# Axis gas temperature of a conduction-cooled plasma channel

## Model and result

A remote plasma source for chamber cleaning is modelled here as an NF₃-fed channel of circular cross-section and radius $R$, closed into a ring. The discharge takes up a power $P'$ per unit length of channel, and a fraction $f$ of this power becomes heat in the gas. The remainder, such as energy carried off in broken bonds or as light, is taken to leave the channel without heating the gas. Temperatures are absolute, $r$ is the distance from the channel axis, and $T_0$ is the gas temperature on that axis.

Both derivations start from five premises.

1. **Long cylinder in steady state.** The channel is treated as straight, and nothing varies along it or in time. The effect of bending it into a ring is derived after the two routes.
2. **Conduction cooling.** Heat moves according to Fourier's law, with flux $\mathbf j=-k\nabla T$. The energy balance contains no flow or radiation term.
3. **Power-law conductivity.** The conductivity is a function of the local temperature, $k=k_w(T/T_w)^s$, with constants $k_w>0$ and $s>-1$.
4. **Isothermal wall.** The gas touching the wall has the temperature $T_w$ all around the circumference, so $k_w$ is the conductivity of the gas at the wall.
5. **Uniform heating.** The heat released per unit volume has the same value throughout the cross-section:

$$q=\frac{fP'}{\pi R^2}. \tag{1}$$

The result to be derived is

$$\boxed{\,T_0^{\,s+1}=T_w^{\,s+1}+\frac{(s+1)\,T_w^{\,s}\,fP'}{4\pi k_w}\,} \tag{2}$$

The radius does not appear. For a given heating fraction, wall temperature and conductivity law, the power per length fixes the axis temperature.

## Route 1: shell balance and direct integration

This route finds the whole temperature profile and evaluates it on the axis. It takes the temperature to be rotationally symmetric, $T=T(r)$.

**Step 1: balance the heat.** Draw a coaxial cylinder of radius $r\le R$ and unit length. By Eq. (1), the heat released inside it per unit time is $q\pi r^2=fP'r^2/R^2$. Nothing varies along the channel, so no heat crosses the end faces. In steady state all of it leaves through the curved surface, whose area per unit length is $2\pi r$. The outward flux is therefore

$$j(r)=\frac{fP'\,r}{2\pi R^2}. \tag{3}$$

**Step 2: apply Fourier's law.** Setting $j=-k\,dT/dr$ and inserting the conductivity gives a first-order equation:

$$k_w\left(\frac{T}{T_w}\right)^{s}\frac{dT}{dr}=-\frac{fP'\,r}{2\pi R^2}. \tag{4}$$

The right side is negative for $r>0$. The temperature thus falls steadily toward the wall, and the axis is the hottest place in the cylinder.

**Step 3: separate the variables.** Integrate from the wall, where $T=T_w$, inward to radius $r$:

$$\frac{k_w}{T_w^{\,s}}\int_{T_w}^{T(r)}\tau^{s}\,d\tau=\frac{fP'}{2\pi R^2}\int_r^R r'\,dr'.$$

Both integrals are elementary:

$$\frac{k_w}{(s+1)T_w^{\,s}}\left[T(r)^{s+1}-T_w^{\,s+1}\right]=\frac{fP'}{4\pi}\left(1-\frac{r^2}{R^2}\right). \tag{5}$$

**Step 4: evaluate on the axis.** At $r=0$ the last bracket equals 1. Multiplying by $(s+1)T_w^{\,s}/k_w$ and adding $T_w^{\,s+1}$ gives Eq. (2).

For calculation, collect the parameters into a dimensionless heating number $\Lambda$. Equation (5) becomes

$$T(r)=T_w\left[1+\Lambda\left(1-\frac{r^2}{R^2}\right)\right]^{1/(s+1)},\qquad \Lambda=\frac{(s+1)fP'}{4\pi k_wT_w}, \tag{6}$$

and the axis temperature is $T_0=T_w(1+\Lambda)^{1/(s+1)}$.

Equation (3) shows why the radius cancels. At a given relative position $\rho=r/R$, the flux is $fP'\rho/(2\pi R)$, while a shell of relative thickness $d\rho$ has the thickness $R\,d\rho$. Doubling the radius halves the flux and doubles the distance over which it is conducted. Their product, which sets $k\,dT$ across the shell, stays the same.

## Route 2: reciprocity with a line source

This route obtains the axis value as a weighted integral of the heat source. It uses no temperature profile and assumes no rotational symmetry of $T$.

**Step 1: make the field equation linear.** Local energy conservation in the cross-section reads $\nabla\cdot(k\nabla T)=-q$. Define the Kirchhoff potential, which has the unit of power per length:

$$\Theta(T)=\int_{T_w}^{T}k(\tau)\,d\tau. \tag{7}$$

By the chain rule $\nabla\Theta=k\nabla T$. The problem becomes

$$\nabla^2\Theta=-q\quad\text{for } r<R,\qquad \Theta=0\quad\text{at } r=R. \tag{8}$$

**Step 2: choose a weight.** Take

$$w(r)=\frac{1}{2\pi}\ln\frac{R}{r}.$$

This function vanishes at the wall and satisfies $-2\pi r\,dw/dr=1$, so $\nabla^2w=0$ for $r>0$. It is the potential of a line source of unit strength placed on the axis.

**Step 3: apply Green's second identity.** Take $\Theta$ to be twice continuously differentiable up to the wall, and cut out a small disc of radius $\delta$ around the axis. On the remaining annulus both functions are regular, and

$$\int\left(w\nabla^2\Theta-\Theta\nabla^2w\right)dA=\oint\left(w\,\frac{\partial\Theta}{\partial n}-\Theta\,\frac{\partial w}{\partial n}\right)d\ell,$$

where the normal $n$ points out of the annulus. By Eq. (8), the left side is $-\int wq\,dA$. The wall contributes nothing to the right side, because both $w$ and $\Theta$ vanish there.

On the inner circle the normal points toward the axis, so $\partial w/\partial n=1/(2\pi\delta)$. The second boundary term is then minus the average of $\Theta$ over that circle. As $\delta\to0$ it tends to $-\Theta_0$, where $\Theta_0=\Theta(T_0)$. The magnitude of the first term is at most $\delta\ln(R/\delta)$ times the largest value of $|\nabla\Theta|$, and this bound tends to zero. Hence

$$\Theta_0=\frac{1}{2\pi}\int q\,\ln\frac{R}{r}\;dA. \tag{9}$$

This is a reciprocity relation: heat released at a point raises the axis potential by as much as the same heat released on the axis would raise the potential at that point.

**Step 4: evaluate the integral.** Integration by parts gives, for $m\ge0$,

$$\int_0^1\rho^{m}\ln\frac1\rho\;d\rho=\frac{1}{(m+1)^2}. \tag{10}$$

For uniform heating, put $dA=2\pi R^2\rho\,d\rho$ and use $m=1$:

$$\Theta_0=qR^2\int_0^1\rho\ln\frac1\rho\;d\rho=\frac{qR^2}{4}=\frac{fP'}{4\pi}. \tag{11}$$

**Step 5: return to temperature.** With the power law, Eq. (7) gives

$$\Theta_0=\frac{k_w\left(T_0^{\,s+1}-T_w^{\,s+1}\right)}{(s+1)T_w^{\,s}}.$$

Equating this to $fP'/(4\pi)$ and solving for $T_0^{\,s+1}$ yields Eq. (2) again. In this route the radius drops out because the weight depends on position through the ratio $r/R$, so its average over the disc is the same for every $R$.

## What each route assumes

The routes share the five physical premises but use them at different points.

| Item | Route 1 | Route 2 |
|---|---|---|
| Energy conservation | Balance over a finite cylinder | Local field equation |
| Rotational symmetry of $T$ | Assumed at the start | Not assumed |
| Behaviour on the axis | No line source in the heat balance | Bounded gradient of $\Theta$ |
| Isothermal circular wall | Sets the limit of integration | Removes the wall term in Green's identity |
| $k$ a function of $T$ | Lets the variables separate | Makes $k\nabla T$ a gradient |
| Uniform heating | Used in the first step | Not used until Eq. (11) |
| Outcome | The whole profile | The axis value for a general source |

**The symmetry assumed in Route 1 follows from the premises.** Two solutions of Eq. (8) differ by a harmonic function that vanishes on the wall, and the maximum principle makes that difference zero. Since $k>0$, each value of $\Theta$ belongs to one temperature. The symmetric profile (6) is therefore the unique solution.

**Neither route needs the power law to remove the radius.** Integrating Eq. (4) with a general positive $k(T)$ on its left side gives $\int_{T_w}^{T_0}k\,dT=fP'/(4\pi)$, which is also Eq. (11). The power law turns this integral into a closed formula. The condition $s>-1$ makes the integral grow without bound, so that a finite $T_0$ exists for every finite power.

**Route 2 shows what uniform heating contributes.** For a smooth source of any shape with $\int q\,dA=fP'$, Eq. (9) can be written as

$$\Theta_0=G\,\frac{fP'}{4\pi},\qquad G=\frac{2\int q\ln(R/r)\,dA}{\int q\,dA},$$

so that

$$T_0=T_w(1+G\Lambda)^{1/(s+1)}. \tag{12}$$

Uniform heating has $G=1$. A parabolic source of the same total power, $q=2fP'(1-\rho^2)/(\pi R^2)$, has $G=8\left(\tfrac14-\tfrac1{16}\right)=\tfrac32$ by Eq. (10). The axis temperature remains independent of the radius as long as the source keeps its shape in the scaled cross-section.

## Bending the cylinder into a ring

Let the centre line of the channel be a circle of radius $R_m>R$, and let $P'$ be the power per length of that line. The volume is $2\pi R_m\cdot\pi R^2$, so Eq. (1) still holds. Keep premises 2 to 5 and a steady state with no variation around the ring.

Use coordinates $x,y$ in the cross-section, in units of $R$, with $x$ pointing away from the ring's symmetry axis and $\rho^2=x^2+y^2$. With $\varepsilon=R/R_m$ and $u=4\pi\Theta/(fP')$, the heat equation in cylindrical coordinates about that symmetry axis becomes

$$\nabla^2u+\frac{\varepsilon}{1+\varepsilon x}\,\frac{\partial u}{\partial x}=-4,$$

where $\nabla^2=\partial_x^2+\partial_y^2$ and $u=0$ at $\rho=1$.

Expand $u=u_0+\varepsilon u_1+\varepsilon^2u_2+\dots$, starting from the straight-cylinder solution $u_0=1-\rho^2$. The first order gives $\nabla^2u_1=2x$, solved by $u_1=x(\rho^2-1)/4$, which vanishes on the centre line. The second order gives

$$\nabla^2u_2=x\,\partial_xu_0-\partial_xu_1=\tfrac14\left(1-11x^2-y^2\right).$$

The right side has the angular average $(1-6\rho^2)/4$. Equation (9) supplies the centre value without solving for $u_2$:

$$u_2(0)=\int_0^1\frac{6\rho^2-1}{4}\,\rho\ln\frac1\rho\;d\rho=\frac1{32}.$$

To second order in $\varepsilon$, the centre-line temperature of the uniformly heated ring is thus Eq. (12) with $G=1+\varepsilon^2/32$.

## An NF₃-fed channel at 100 W/cm

The given power per length is 100 W/cm. The NF₃ feed and its fragments are represented by one model gas, and the following parameters are all assumed. The resulting temperatures belong to this model.

| Assumed parameter | Value |
|---|---|
| Heating fraction $f$ | 0.25 |
| Wall temperature $T_w$ | 400 K |
| Conductivity at the wall $k_w$ | 0.04 W/(m K) |
| Exponent $s$ | 0.7 |
| Channel radius $R$ | 1 cm |
| Ring radius $R_m$ | 5 cm |

The ring takes up $2\pi R_mP'$ = 3.14 kW in total. Equation (11) gives $\Theta_0$ = 199 W/m, and the heating number is $\Lambda$ = 21.1. The axis temperature of the straight channel is

$T_0$ = **2474 K**.

At half the radius, Eq. (6) gives 2107 K. The next table varies the radius and the power with $f$ and the thermal parameters held fixed. The wall flux is $j(R)=fP'/(2\pi R)$, from Eq. (3).

| Case | $P'$ (W/cm) | $R$ (cm) | $q$ (W/cm³) | $j(R)$ (W/cm²) | $T_0$ (K) |
|---|---|---|---|---|---|
| Reference | 100 | 1 | 7.96 | 3.98 | 2474 |
| Double radius | 100 | 2 | 1.99 | 1.99 | 2474 |
| Double power | 200 | 1 | 15.9 | 7.96 | 3669 |
| Half radius, same $q$ | 25 | 0.5 | 7.96 | 1.99 | 1179 |

Widening the channel at fixed $P'$ lowers the heat flux into the wall and leaves the axis temperature unchanged. Narrowing it at fixed power density cools the axis, because $P'$ then falls as $R^2$.

The temperature profiles for $R$ = 1 cm and $R$ = 2 cm at the same $P'$ meet on the axis at 2474 K, since widening the channel only stretches the profile. The plot shows Eq. (6) for the four cases of the table, with $f$, $T_w$, $k_w$ and $s$ held fixed and each curve continued at $T_w$ beyond its wall. The axis value moves only in the two cases with a different power per length, up to 3669 K at 200 W/cm and down to 1179 K at 25 W/cm.

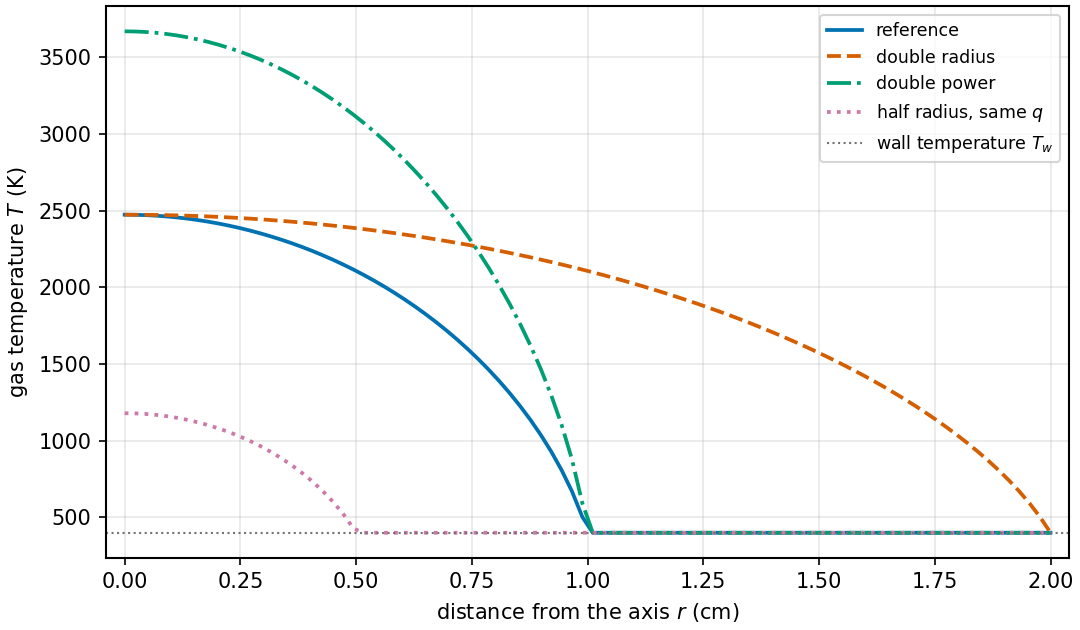

Differentiating the axis value of Eq. (6) gives the sensitivity to power:

$$\frac{\partial\ln T_0}{\partial\ln P'}=\frac{\Lambda}{(s+1)(1+\Lambda)}.$$

In the reference case this equals 0.562, and doubling the power raises $T_0$ by a factor of 1.48. Since $\Lambda$ contains the combination $fP'/k_w$, the same sensitivity applies to $f$ and, with the opposite sign, to $k_w$. The rise of conductivity with temperature holds the axis temperature down: with $s=0$ and the same $k_w$, Eq. (2) would give 5374 K.

For the assumed ring, $\varepsilon$ = 0.20, and the second-order curvature term raises the centre-line temperature by 1.7 K. Changing the source in the straight channel from uniform to parabolic has a larger effect: it raises the axis temperature by 638 K, to 3112 K, at the same power per length.